\section{Germanium consumed per unit thickness of thermal oxide}
\label{app:ge-consumption}

\subsection{Conventions and result}

A flat, bare Ge(100) surface is oxidized until it carries a GeO$_2$ film of thickness $d_\mathrm{ox}$. Meanwhile the interface between germanium and oxide recedes by $d_\mathrm{Ge}$, measured along the surface normal from the original surface. Both lengths are counted as positive. The film keeps the lateral area of the germanium it replaces, and all densities and thicknesses refer to the same temperature.

The mass densities of oxide and germanium are $\rho_\mathrm{ox}$ and $\rho_\mathrm{Ge}$. The symbols $M_\mathrm{Ge}$ and $M_\mathrm{O}$ denote the masses of one atom, and $M_{\mathrm{GeO}_2}=M_\mathrm{Ge}+2M_\mathrm{O}$ is the mass of one formula unit. The corresponding number densities are
\begin{equation}
n_\mathrm{Ge}=\frac{\rho_\mathrm{Ge}}{M_\mathrm{Ge}},\qquad
n_\mathrm{ox}=\frac{\rho_\mathrm{ox}}{M_{\mathrm{GeO}_2}} .
\label{eq:ge-densities}
\end{equation}
Since a formula unit contains one germanium atom, $n_\mathrm{ox}$ is also the number density of germanium atoms in the oxide.

For growth in which no germanium leaves the sample, the consumed thickness per unit oxide thickness is
\begin{equation}
r\equiv\frac{d_\mathrm{Ge}}{d_\mathrm{ox}}
=\frac{n_\mathrm{ox}}{n_\mathrm{Ge}}
=\frac{\rho_\mathrm{ox}/M_{\mathrm{GeO}_2}}{\rho_\mathrm{Ge}/M_\mathrm{Ge}} .
\label{eq:ge-result}
\end{equation}
Molar masses may replace the particle masses, because the Avogadro constant cancels in the ratio.

\subsection{First derivation: inventory of germanium atoms}

Let the $z$ axis point into the substrate, with $z=0$ at the original surface. Consider a column of cross-section $A$ that reaches down to a depth $H>d_\mathrm{Ge}$. Before oxidation it contains
\begin{equation}
N_\mathrm{before}=A\int_0^H n_\mathrm{Ge}\,dz=A\,n_\mathrm{Ge}H
\label{eq:ge-before}
\end{equation}
germanium atoms.

After oxidation, germanium fills the interval from $z=d_\mathrm{Ge}$ to $z=H$. The oxide ends at the interface $z=d_\mathrm{Ge}$ and has thickness $d_\mathrm{ox}$, so it begins at $z=d_\mathrm{Ge}-d_\mathrm{ox}$. The column, extended upwards to include the whole film, now contains
\begin{align}
N_\mathrm{after}
&=A\int_{d_\mathrm{Ge}}^{H}n_\mathrm{Ge}\,dz
+A\int_{d_\mathrm{Ge}-d_\mathrm{ox}}^{d_\mathrm{Ge}}n_\mathrm{ox}\,dz
\nonumber\\
&=A\,n_\mathrm{Ge}(H-d_\mathrm{Ge})+A\,n_\mathrm{ox}d_\mathrm{ox}
\label{eq:ge-after}
\end{align}
germanium atoms.

No germanium crosses the sides of the column, its lower end or the outer surface of the film. Hence $N_\mathrm{before}=N_\mathrm{after}$. The terms in $H$ cancel, and division by $A$ leaves
\begin{equation}
n_\mathrm{Ge}d_\mathrm{Ge}=n_\mathrm{ox}d_\mathrm{ox} .
\label{eq:ge-inventory}
\end{equation}
Division by $n_\mathrm{Ge}d_\mathrm{ox}$ gives Eq.~(\ref{eq:ge-result}).

The same count covers a film whose density varies with depth. The second integral in Eq.~(\ref{eq:ge-after}) is then the thickness times the average number density. For a film of uniform composition, Eq.~(\ref{eq:ge-result}) therefore holds with $\rho_\mathrm{ox}$ replaced by the thickness average of the mass density.

\subsection{Second derivation: mass and oxygen balances at the moving interface}

The second derivation follows the growth in time and does not count germanium atoms. Let $x(t)$ be the oxide thickness and $s(t)$ the recession of the interface, with $x(0)=s(0)=0$. At the end of growth $x=d_\mathrm{ox}$ and $s=d_\mathrm{Ge}$. A dot denotes a time derivative.

The reaction
\begin{equation}
\mathrm{Ge}+\mathrm{O}_2\longrightarrow\mathrm{GeO}_2
\label{eq:ge-reaction}
\end{equation}
takes place at the interface. Oxygen reaches it through the film with a mass flux $j(t)$, counted as positive towards the substrate. The mass of mobile oxygen stored in the film is set to zero. The substrate is at rest, while the oxide already formed moves outwards as a rigid layer of constant density with speed $u$.

Enclose the interface in a thin box that moves with it. In the frame of the box, germanium enters from below at speed $\dot s$, and oxide leaves above at speed $u+\dot s$. Oxide is neither formed nor removed at the outer surface, so that surface moves outwards at speed $u$. The distance between the outer surface and the interface thus grows at the rate
\begin{equation}
\dot x=u+\dot s .
\label{eq:ge-kinematics}
\end{equation}

As the thickness of the box tends to zero, so does the mass stored in it. The incoming mass flux then equals the outgoing one:
\begin{equation}
\rho_\mathrm{Ge}\dot s+j=\rho_\mathrm{ox}\dot x .
\label{eq:ge-massbalance}
\end{equation}
Oxygen enters the box as $j$ and leaves it as part of the oxide. With the oxygen mass fraction
\begin{equation}
w=\frac{2M_\mathrm{O}}{M_{\mathrm{GeO}_2}},
\label{eq:ge-fraction}
\end{equation}
its balance reads
\begin{equation}
j=w\rho_\mathrm{ox}\dot x .
\label{eq:ge-oxygenbalance}
\end{equation}

The two balances determine both rates from the oxygen flux:
\begin{equation}
\dot x=\frac{j}{w\rho_\mathrm{ox}},\qquad
\dot s=\frac{1-w}{w}\,\frac{j}{\rho_\mathrm{Ge}} .
\label{eq:ge-rates}
\end{equation}
Their ratio does not contain $j$:
\begin{equation}
\frac{\dot s}{\dot x}=(1-w)\frac{\rho_\mathrm{ox}}{\rho_\mathrm{Ge}} .
\label{eq:ge-rateratio}
\end{equation}
The right-hand side is constant. Integration from the bare surface to the final state gives
\begin{equation}
d_\mathrm{Ge}=(1-w)\frac{\rho_\mathrm{ox}}{\rho_\mathrm{Ge}}\,d_\mathrm{ox} .
\label{eq:ge-integrated}
\end{equation}
From Eq.~(\ref{eq:ge-fraction}), $1-w=M_\mathrm{Ge}/M_{\mathrm{GeO}_2}$. Insertion of this fraction turns Eq.~(\ref{eq:ge-integrated}) into Eq.~(\ref{eq:ge-result}).

An explicit growth law shows how the kinetics cancel. Take the model flux
\begin{equation}
j=\frac{j_0}{1+x/\ell},
\label{eq:ge-flux}
\end{equation}
where $j_0$ is the flux at zero thickness and $\ell$ is a length. With $\tau=w\rho_\mathrm{ox}\ell/j_0$, the first rate in Eq.~(\ref{eq:ge-rates}) becomes $(1+x/\ell)\,\dot x=\ell/\tau$. Its solution with $x(0)=0$ is
\begin{equation}
x(t)=\ell\left(\sqrt{1+\frac{2t}{\tau}}-1\right).
\label{eq:ge-growth}
\end{equation}
Integration of the second rate then yields
\begin{align}
s(t)&=\frac{1-w}{w}\,\frac{j_0}{\rho_\mathrm{Ge}}
\int_0^t\frac{dt'}{\sqrt{1+2t'/\tau}}
\nonumber\\
&=(1-w)\frac{\rho_\mathrm{ox}}{\rho_\mathrm{Ge}}\,x(t).
\label{eq:ge-growthcheck}
\end{align}
The parameters $j_0$ and $\ell$ set the time needed to reach a given thickness, but they leave the consumed fraction unchanged.

\subsection{Application to a gate-stack oxide}

Consider a model gate stack with 5~nm of GeO$_2$ on Ge(100). The oxide has an assumed density of 3.6~g/cm$^3$, and the germanium an assumed density of 5.3~g/cm$^3$. The atomic masses are 72.63~u for germanium and 15.999~u for oxygen. Equations~(\ref{eq:ge-densities}) and~(\ref{eq:ge-result}) give the following values for this model.

\begin{center}
\begin{tabular}{llr}
\hline
Quantity & Unit & Value \\
\hline
Ge atoms per volume of germanium, $n_\mathrm{Ge}$ & nm$^{-3}$ & 43.9 \\
Ge atoms per volume of oxide, $n_\mathrm{ox}$ & nm$^{-3}$ & 20.7 \\
Consumed thickness ratio, $r$ & none & 0.472 \\
Consumed germanium, $d_\mathrm{Ge}$ & nm & 2.36 \\
Rise of outer surface, $d_\mathrm{ox}-d_\mathrm{Ge}$ & nm & 2.64 \\
Oxygen atoms taken up per area, $2n_\mathrm{ox}d_\mathrm{ox}$ & nm$^{-2}$ & 207 \\
\hline
\end{tabular}
\end{center}

Because $r<1/2$ here, less than half of the film lies below the original surface. The rise of the outer surface follows from its position $z=d_\mathrm{Ge}-d_\mathrm{ox}$.

These positions also give the ratio from two step heights. Let part of the surface remain unoxidized as a reference at $z=0$. The film then stands above the reference by $h_\mathrm{up}=d_\mathrm{ox}-d_\mathrm{Ge}$. Removal of the oxide without removal of germanium leaves a step down of $h_\mathrm{down}=d_\mathrm{Ge}$. Therefore
\begin{equation}
r=\frac{h_\mathrm{down}}{h_\mathrm{up}+h_\mathrm{down}},
\label{eq:ge-steps}
\end{equation}
which contains neither density.

The recession can also be expressed in atomic layers. The diamond structure has eight atoms in a cubic cell of edge $a$, so
\begin{equation}
a=\left(\frac{8M_\mathrm{Ge}}{\rho_\mathrm{Ge}}\right)^{1/3}.
\label{eq:ge-cell}
\end{equation}
Successive (100) layers are $a/4$ apart, and each contains $2/a^2$ atoms per unit area. With the assumed germanium density, $a$ is 0.567~nm, and the consumed thickness corresponds to an average of 16.6 layers. The surface orientation enters this layer count through the spacing, whereas Eq.~(\ref{eq:ge-result}) contains bulk densities and no orientation.

At fixed oxide thickness, $d_\mathrm{Ge}$ is proportional to $\rho_\mathrm{ox}$. An assumed increase of the oxide density by 0.1~g/cm$^3$ therefore raises the consumed thickness by 0.0655~nm.

\subsection{What each route assumes}

Both routes assume a flat interface, constant lateral area, germanium of uniform density and an oxide of composition GeO$_2$. Both start from a bare surface and exclude the loss of germanium. They differ in the quantities they conserve and in what they require of the growth process.

\paragraph{First route.}
The inventory conserves germanium atoms between an initial and a final state. It requires the final film thickness and the average density of the final film. The place of the reaction, the path of the oxygen and the growth law do not enter. The count therefore also applies when germanium moves through the film and oxide forms at the outer surface, provided that no germanium escapes.

\paragraph{Second route.}
The interface balances conserve total mass and oxygen at each instant. They require reaction at the interface, a rigid film of constant density, and zero stored mass of mobile oxygen. The growth law may be left open, since the oxygen flux cancels in Eq.~(\ref{eq:ge-rateratio}). Germanium enters through the difference between total mass and oxygen mass.

The different treatment of density matters if the film densifies after growth. Let its density and thickness change from $\rho_1,x_1$ to $\rho_2,x_2$ at constant area, composition and mass. Then
\begin{equation}
\rho_1x_1=\rho_2x_2 .
\label{eq:ge-densification}
\end{equation}
The second route uses $\rho_1$ and $x_1$, the values during growth, while the first may use $\rho_2$ and $x_2$. Both give the same $d_\mathrm{Ge}$, because this length depends on the product of density and thickness. The ratio of consumed germanium to final oxide thickness is the one with $\rho_2$.

The premise of a bare initial surface can be relaxed in both routes. If an oxide of thickness $x_0$ and the same density is already present, the first route adds $n_\mathrm{ox}x_0$ to the initial inventory per area. The second begins its integration at $x=x_0$. In either case the germanium consumed during the further growth is $r(d_\mathrm{ox}-x_0)$.

The premise of no germanium loss can be tested by adding a loss term. Let $L$ germanium atoms per unit area leave as GeO during growth. In the first route they are missing from the final column, so Eq.~(\ref{eq:ge-inventory}) becomes
\begin{equation}
n_\mathrm{Ge}d_\mathrm{Ge}=n_\mathrm{ox}d_\mathrm{ox}+L .
\label{eq:ge-lossinventory}
\end{equation}

In the second route, let GeO form at the interface and leave through the film with number flux $\nu(t)$, without being stored there. The balances become
\begin{align}
\rho_\mathrm{Ge}\dot s+j&=\rho_\mathrm{ox}\dot x+\nu(M_\mathrm{Ge}+M_\mathrm{O}),
\label{eq:ge-lossmass}\\
j&=w\rho_\mathrm{ox}\dot x+\nu M_\mathrm{O}.
\label{eq:ge-lossoxygen}
\end{align}
Subtraction removes $j$ and the oxygen carried away by GeO:
\begin{equation}
\rho_\mathrm{Ge}\dot s=(1-w)\rho_\mathrm{ox}\dot x+\nu M_\mathrm{Ge}.
\label{eq:ge-lossrate}
\end{equation}
With $L=\int\nu\,dt$, division by $\rho_\mathrm{Ge}$ and integration over the growth time give
\begin{equation}
d_\mathrm{Ge}=r\,d_\mathrm{ox}+\frac{L}{n_\mathrm{Ge}},
\label{eq:ge-lossresult}
\end{equation}
in agreement with Eq.~(\ref{eq:ge-lossinventory}). Here $r$ retains its value from the densities and masses in Eq.~(\ref{eq:ge-result}).

For an assumed loss of 10~atoms/nm$^2$, the extra consumption in the model stack is 0.228~nm. The total recession becomes 2.59~nm, and its ratio to the remaining oxide thickness rises from 0.472 to 0.517. For $L>0$, Eq.~(\ref{eq:ge-result}) thus gives a lower bound on the germanium consumed beneath an oxide of measured thickness and density.

A given loss raises the ratio $d_\mathrm{Ge}/d_\mathrm{ox}$ most beneath a thin oxide, and with increasing thickness the ratio falls towards the lossless value $r$. The figure shows this ratio from Eq.~(\ref{eq:ge-lossresult}) against the final oxide thickness, with $L$ held fixed along each curve and the densities kept at 3.6~g/cm$^3$ for the oxide and 5.3~g/cm$^3$ for germanium.

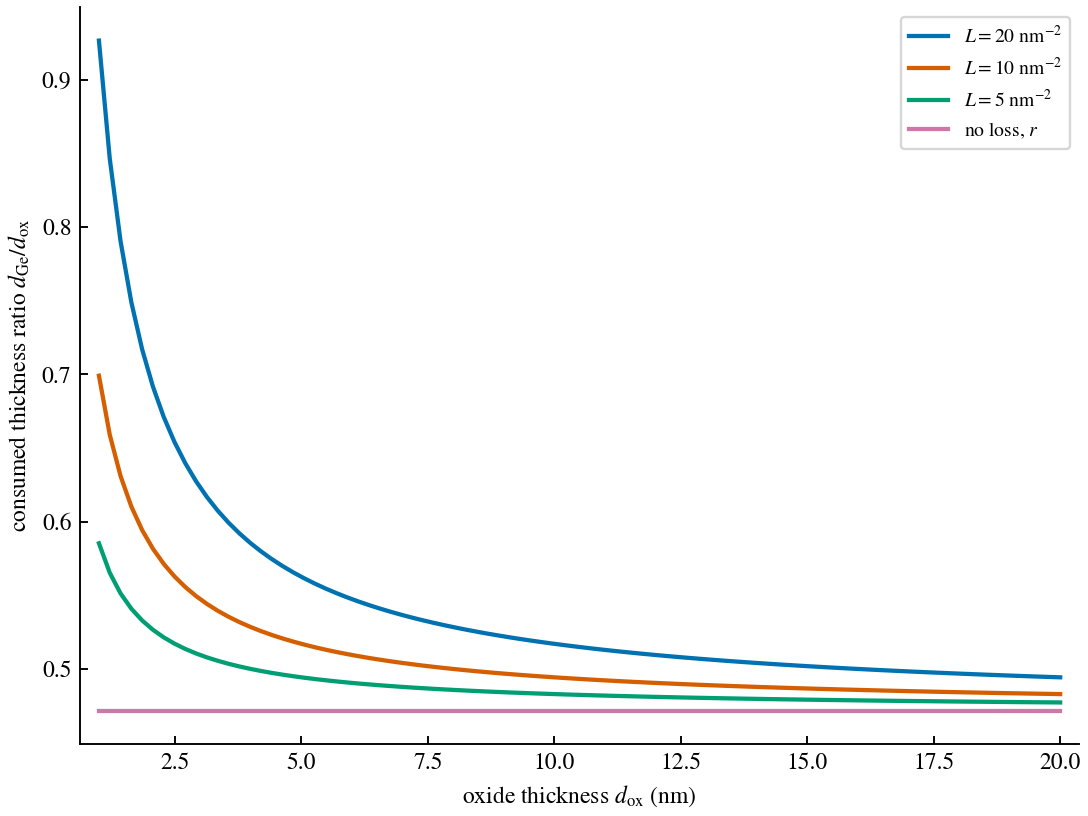

